Why does photodeposition on a 193 nm window stop following the light?

I am modelling toluene vapour over a calcium fluoride window under steady 193 nm light. A molecule sticks to the surface, and then it either evaporates or is photolysed and stays as deposit. Twice the light doubles the photolysis rate of each adsorbed molecule, so I expected twice the deposition rate at any power. But the formula I was given,

R = q I Ns s F / [s F + Ns (1/τ + q I)],

levels off at R = s F. Here F is the arrival flux, s the sticking probability on an empty site, Ns the number of sites per area, τ the thermal residence time, q the photolysis cross-section and I the photon flux. What is the smallest model that gives this formula, and where does one regime pass into the other?

ANSWER

Photolysis also uses up the adsorbed molecule it acts on. More light therefore raises the rate per adsorbed molecule and lowers the number of adsorbed molecules. One adsorption site with two states, empty and occupied, contains both effects and gives your formula.

The one-site model

Three events can happen, each with a constant rate:

empty → occupied: a = s F/Ns
occupied → empty by evaporation: d = 1/τ
occupied → empty by photolysis: k = q I

The premises are these. A molecule that lands on an occupied site is reflected. Each photolysis event counted by q fixes one molecule, and the fixed molecule offers a new site of the same kind in place of the old one. The light is continuous, the temperature is constant, and the deposit leaves s, Ns, τ, q and I unchanged.

Let θ be the probability that the site is occupied. Then

dθ/dt = a (1 − θ) − (d + k) θ.

For a site that is empty at t = 0 the solution is

θ(t) = [a/(a + d + k)] · [1 − exp(−(a + d + k) t)].

The steady occupation is θ = a/(a + d + k), and the steady fixation rate of the site is

r = k θ = a k/(a + d + k).

The same rate from waiting times

Let T be the mean time from an empty site to the next fixation. The site waits 1/a for a molecule and then 1/(d + k) for that molecule to leave. With probability d/(d + k) it leaves by evaporation, and the wait starts again:

T = 1/a + 1/(d + k) + [d/(d + k)] T.

Solving for T gives T = (a + d + k)/(a k). Each fixation leaves the site empty, so the long-run rate is 1/T, which equals r.

From one site to the window

The mean number of occupied sites is the sum of the mean occupations of the sites. With Ns equal, independent sites per area, R = Ns r. Inserting a, d and k and multiplying numerator and denominator by Ns gives

R = q I Ns s F / [s F + Ns (1/τ + q I)].

This is your formula, obtained without an approximation beyond the premises above.

Where the regimes meet

Without light the occupation is θ₀ = a/(a + d). Measure the light by

x = k/(a + d) = q I/(1/τ + s F/Ns).

Then

R = s F · x/(1 + x) and θ = θ₀/(1 + x).

Weak light, x ≪ 1: R ≈ s F x = q I Ns θ₀. The light acts on the dark coverage, and R is proportional to I.

Strong light, x ≫ 1: R ≈ s F. Nearly every molecule that sticks is fixed before it evaporates, and θ is small because θ₀ is at most 1.

The two laws combine like resistances in series:

1/R = 1/(q I Ns θ₀) + 1/(s F).

They cross at x = 1, where R is half of s F. The crossover photon flux is I* = (1/τ + s F/Ns)/q.

Numbers for a model window

The surface parameters below are assumed, so the results belong to this model and are not measured properties of toluene on calcium fluoride.

Take a toluene partial pressure p = 10⁻⁶ Pa, T_gas = 300 K and a molecular mass m = 92.14 amu. For an ideal gas in equilibrium, the arrival flux is

F = p/√(2π m k_B T_gas) = 1.58 × 10¹² cm⁻² s⁻¹.

Assume s = 0.5, Ns = 2 × 10¹⁴ cm⁻², τ = 10 s and q = 10⁻¹⁷ cm². Then

a = 0.00396 s⁻¹
d = 0.100 s⁻¹
θ₀ = 0.0381
s F = 7.92 × 10¹¹ cm⁻² s⁻¹

An irradiance J at wavelength λ corresponds to I = J λ/(h c). The crossover lies at I* = 1.04 × 10¹⁶ cm⁻² s⁻¹, or J* = 10.7 mW/cm².

Three irradiances show the change of regime:

J = 0.1 mW/cm²
x = 0.00935, θ = 0.0378
R = 7.34 × 10⁹ cm⁻² s⁻¹, R/(s F) = 0.00926
mean time between fixations on one site: 2.73 × 10⁴ s

J = 10 mW/cm²
x = 0.935, θ = 0.0197
R = 3.83 × 10¹¹ cm⁻² s⁻¹, R/(s F) = 0.483
mean time between fixations on one site: 522 s

J = 1000 mW/cm²
x = 93.5, θ = 4.03 × 10⁻⁴
R = 7.84 × 10¹¹ cm⁻² s⁻¹, R/(s F) = 0.989
mean time between fixations on one site: 255 s

From the first irradiance to the second, the light grows by a factor of 100 and the deposition rate by a factor of 52.2. From the second to the third, the light grows by a factor of 100 and the rate by a factor of 2.05.

The first case also shows that low coverage alone does not give R = s F. Its occupation is below 1/10, yet R is below 1/10 of s F, because most adsorbed molecules evaporate before they are photolysed. The plateau needs photolysis to be fast compared with 1/τ + s F/Ns.

The deposition rate R follows the weak-light law at low irradiance, bends away from it around J* = 10.7 mW/cm², where the two limiting laws cross, and levels off at s F. Plotted are the full formula and its two limits against J on logarithmic axes, for λ = 193 nm, p = 10⁻⁶ Pa and T_gas = 300 K, with the assumed s = 0.5, Ns = 2 × 10¹⁴ cm⁻², τ = 10 s and q = 10⁻¹⁷ cm² held fixed.

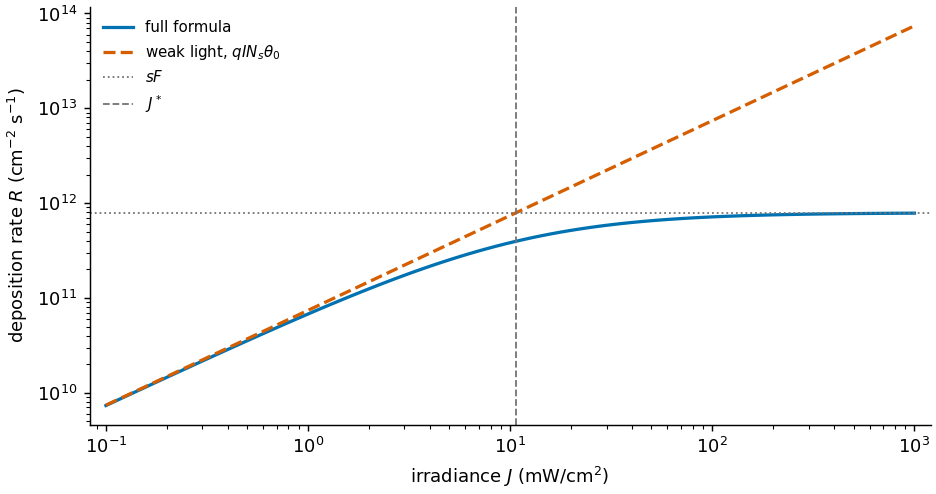

What to change if you want less deposit

Differentiating ln R gives the relative response to each quantity, with the others held fixed:

∂ ln R/∂ ln I = 1/(1 + x)
∂ ln R/∂ ln F = 1 − θ

The response to light fades as x grows. The response to vapour flux approaches 1, since θ falls.

At J = 1000 mW/cm² in the model, halving the light multiplies R by 0.990. Halving the toluene pressure multiplies it by 0.500. On the plateau, the deposition rate is therefore controlled by the vapour supply.